# How does the response of a porous gas-sensing film scale with thickness, and where does diffusion take over?

I am modelling a porous tin dioxide film that detects carbon monoxide at 300 °C. I take the local conductivity to be $\sigma_0(1+bc)$, where $c$ is the CO concentration in the pores. The gas diffuses in with diffusivity $D$ and is consumed with a first-order rate constant $K$. For a film of thickness $h$ carrying an in-plane current, I have the formula

$$\frac{G}{G_0}=1+bc_s\frac{\tanh m}{m},\qquad m=h\sqrt{K/D},$$

with $c_s$ the surface concentration. Under what conditions does it hold? What are its limits and their first corrections, and where are the crossovers?

---

## Answer

**Premises**

The film occupies $0<x<h$ on an inert, impermeable substrate at $x=0$. It is isothermal and laterally uniform, and $\sigma_0$, $b$, $K$ and $D$ are positive constants. The concentration $c$ counts molecules per pore volume. The flux $-D\,\partial_x c$ refers to the whole cross-section and the consumption $Kc$ to the whole film volume. With porosity $\varepsilon$,

$$\varepsilon\,\partial_t c=D\,\partial_x^2c-Kc,\qquad \partial_xc(0)=0,\qquad c(h)=c_s .$$

Two electrodes of width $w$, a distance $L$ apart, contact the full thickness. A uniform in-plane field then satisfies current conservation, so the layers conduct in parallel:

$$G=\frac wL\int_0^h\sigma_0(1+bc)\,dx,\qquad G_0=\frac{\sigma_0wh}{L}.$$

Define the response as $S=G/G_0-1$.

**Dimensional analysis**

In the steady state $\varepsilon$ drops out, and $\sigma_0$, $w$ and $L$ cancel in $S$. The transport equation is linear in $c$, so concentration can be treated as a dimension of its own. Five quantities ($b,c_s,h,K,D$) in three dimensions (concentration, length, time) leave two groups: $bc_s$ and the Thiele modulus

$$m=\frac h\lambda,\qquad \lambda=\sqrt{D/K}.$$

Its square is the ratio of the diffusion time $\varepsilon h^2/D$ to the consumption time $\varepsilon/K$. Linearity forces $S=bc_s\,\eta(m)$, leaving one function to find.

**The steady solution**

The solution of $c''=c/\lambda^2$ that meets both boundary conditions is

$$c(x)=c_s\frac{\cosh(x/\lambda)}{\cosh m}.$$

Averaging over the thickness gives

$$\eta=\frac1h\int_0^h\frac{c}{c_s}\,dx=\frac{\tanh m}{m},$$

which is your formula.

**Reaction-limited regime, $m\ll1$**

This is the limit $h\ll\lambda$, or equivalently $K\ll D/h^2$ or $D\gg Kh^2$. The Taylor series of $\tanh m$ gives

$$S=bc_s\left[1-\frac{Kh^2}{3D}+\frac{2}{15}\left(\frac{Kh^2}{D}\right)^2-\dots\right].$$

At leading order the film is filled uniformly and $S$ is independent of $h$, $K$ and $D$. The first loss is quadratic in thickness.

**Diffusion-limited regime, $m\gg1$**

Expanding $\tanh m=(1-e^{-2m})/(1+e^{-2m})$ gives

$$S=\frac{bc_s}{h}\sqrt{\frac DK}\left[1-2e^{-2m}+O(e^{-4m})\right].$$

The $1/h$ law follows from the absolute conductance change,

$$G-G_0=\frac{\sigma_0w}{L}\,bc_s\,\lambda\tanh m .$$

This saturates at the contribution of a fully exposed layer of thickness $\lambda$, while $G_0$ keeps growing in proportion to $h$.

**The crossover**

The asymptotes $\eta=1$ and $\eta=1/m$ meet at $m=1$, where $\eta=$ 0.762. The first exceeds $\eta$ by the factor $m\coth m$ and the second by $\coth m$. For a tolerance of 10%, the first therefore serves below $m=$ 0.553 and the second above $m=$ 1.52. Half the thin-film response is lost at $m=$ 1.92.

The crossover between the two limits shows in the plot of $\eta=\tanh m/m$ and its asymptotes against $m$ on logarithmic axes, which at fixed $b$, $c_s$, $K$ and $D$ gives the thickness dependence of the response. The full result bends from the plateau $\eta=1$ to the $1/m$ decline and lies furthest below the asymptotes where they meet. Only between the vertical lines at $m=$ 0.553 and $m=$ 1.52 do both asymptotes exceed it by more than 10%.

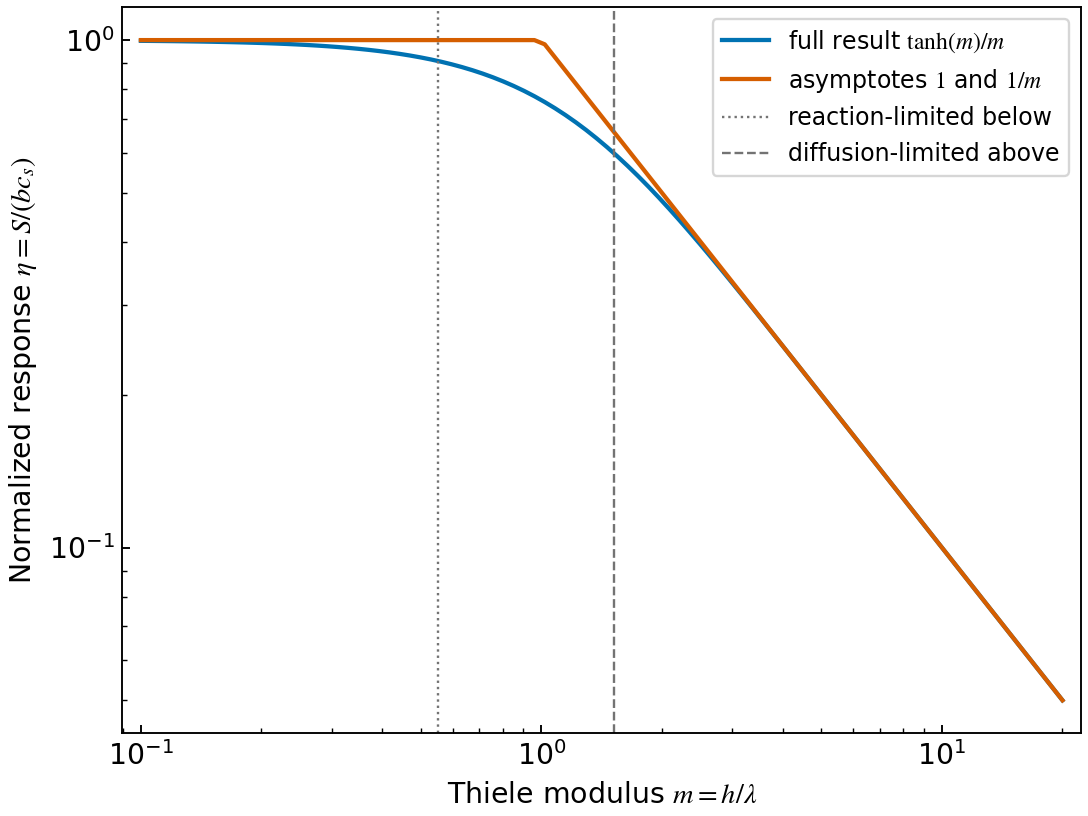

Between the limits, define the local exponent

$$n(m)=-\frac{d\ln\eta}{d\ln m}=1-\frac{2m}{\sinh 2m}.$$

Since $\sinh(2m)/2m$ increases with $m$, the exponent rises monotonically, starting as $2m^2/3$ and approaching unity as $1-4me^{-2m}$. For small changes of the parameters,

$$S\propto b\,c_s\,h^{-n}K^{-n/2}D^{n/2}.$$

The exponent passes $1/2$ at $m=$ 1.09.

The other group, $bc_s$, has a separate crossover. The slope $d\ln G/d\ln c_s=S/(1+S)$ is $S-S^2+\dots$ for weak response and $1-1/S+\dots$ for strong response. It passes $1/2$ at $c_s=1/(b\eta)$, a concentration that grows as $m/b$ in thick films.

**Supply from the gas**

To relate $c_s$ to the distant concentration $c_\infty$, let a mass-transfer coefficient $k_g$ describe the gas side. The flux balance at the surface is

$$k_g(c_\infty-c_s)=Dc'(h)=c_s\sqrt{KD}\,\tanh m .$$

This introduces a third group, $\Gamma=\sqrt{KD}/k_g$:

$$c_s=\frac{c_\infty}{1+\Gamma\tanh m},\qquad S=\frac{bc_\infty}{m\,(\coth m+\Gamma)} .$$

For small $m$ at fixed $\Gamma$,

$$S=bc_\infty\left[1-\Gamma m+\left(\Gamma^2-\tfrac13\right)m^2+\dots\right],$$

so the gas-side loss $\Gamma m=Kh/k_g$ is linear in thickness. For $\Gamma\tanh m\gg1$,

$$S=\frac{bc_\infty k_g}{Kh}\left[1-\frac{1}{\Gamma\tanh m}+\dots\right],$$

and $D$ disappears from the leading term. The crossover to this supply-limited regime is at $\Gamma\tanh m=1$. Because $\tanh m<1$, reaching it requires $\Gamma>1$.

**Settling time**

Let $c_s$ be stepped and then held fixed, and let the conductivity follow $c$ without delay. The departure from the steady profile is a sum of modes $\cos(q_jx/h)$, with $q_j=(j+\tfrac12)\pi$ and $j=0,1,\dots$ Each decays at the rate $(K+Dq_j^2/h^2)/\varepsilon$, so the slowest has the time constant

$$\tau=\frac{\varepsilon h^2}{D\,(m^2+\pi^2/4)}.$$

Its limits are

$$\tau\simeq\frac{4\varepsilon h^2}{\pi^2D}\left(1-\frac{4m^2}{\pi^2}\right)\quad(m\ll1),\qquad \tau\simeq\frac{\varepsilon}{K}\left(1-\frac{\pi^2}{4m^2}\right)\quad(m\gg1).$$

The leading terms cross at $m=\pi/2$.

**Numbers for CO at 300 °C**

Represent the tin dioxide layer by a model film. Its parameters are assumed, so the results belong to the model.

Assume cylindrical pores of radius $r=$ 5 nm, porosity $\varepsilon=$ 0.4 and tortuosity $\theta=$ 4, with transport by Knudsen diffusion:

$$D=\frac{\varepsilon}{\theta}\,\frac{2r\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi M}} .$$

A molecular mass $M=$ 28 amu gives $\bar v=$ 658 m/s and $D=$ 2.19 × 10⁻⁷ m²/s. An assumed $K=$ 10⁵ s⁻¹ then gives $\lambda=$ 1.48 µm.

Take 20 ppm of CO at 100 kPa, so that the ideal gas law gives $c_\infty=$ 2.53 × 10²⁰ m⁻³. Assume $b=$ 10⁻²⁰ m³ and $k_g=$ 0.5 m/s. Then $bc_\infty=$ 2.53 and $\Gamma=$ 0.296.

| $h$ (µm) | $m$ | $\eta$ | $G/G_0$ for $c_s=c_\infty$ | $G/G_0$ with finite $k_g$ | $\tau$ at fixed $c_s$ (µs) |
|---|---|---|---|---|---|
| 0.1 | 0.0675 | 0.998 | 3.52 | 3.47 | 0.00737 |
| 1 | 0.675 | 0.871 | 3.20 | 2.88 | 0.624 |
| 3 | 2.03 | 0.477 | 2.21 | 1.94 | 2.50 |
| 10 | 6.75 | 0.148 | 1.37 | 1.29 | 3.79 |

To the tolerance above, the film is reaction-limited below 0.820 µm and diffusion-limited above 2.26 µm. The first row lies in the former regime, the second in the crossover, and the last two in the latter. Since $\Gamma<1$, no thickness is supply-limited: $c_s/c_\infty$ stays above 0.771.

**Moving the crossover**

*Pore size.* The wall area per film volume is $2\varepsilon/r$. If the walls consume a flux $k_wc$, then $K=2\varepsilon k_w/r$ and

$$\lambda=r\sqrt{\frac{\bar v}{3\theta k_w}} .$$

At fixed $k_w$, $\theta$ and temperature, $\eta$ thus depends on thickness and pore radius through $h/r$. Doubling the radius doubles the crossover thickness.

*Temperature.* Let $K\propto e^{-E/k_BT}$ with an assumed $E=$ 0.8 eV. The Knudsen diffusivity scales as $T^{1/2}$, so

$$\frac{d\ln\lambda}{dT}=\frac{1}{4T}-\frac{E}{2k_BT^2}.$$

At 300 °C the penetration depth $\lambda$ shrinks by 1.37% per kelvin. The 1 µm film, which has $m<1$ at that temperature, reaches the crossover $m=1$ on heating to 330 °C.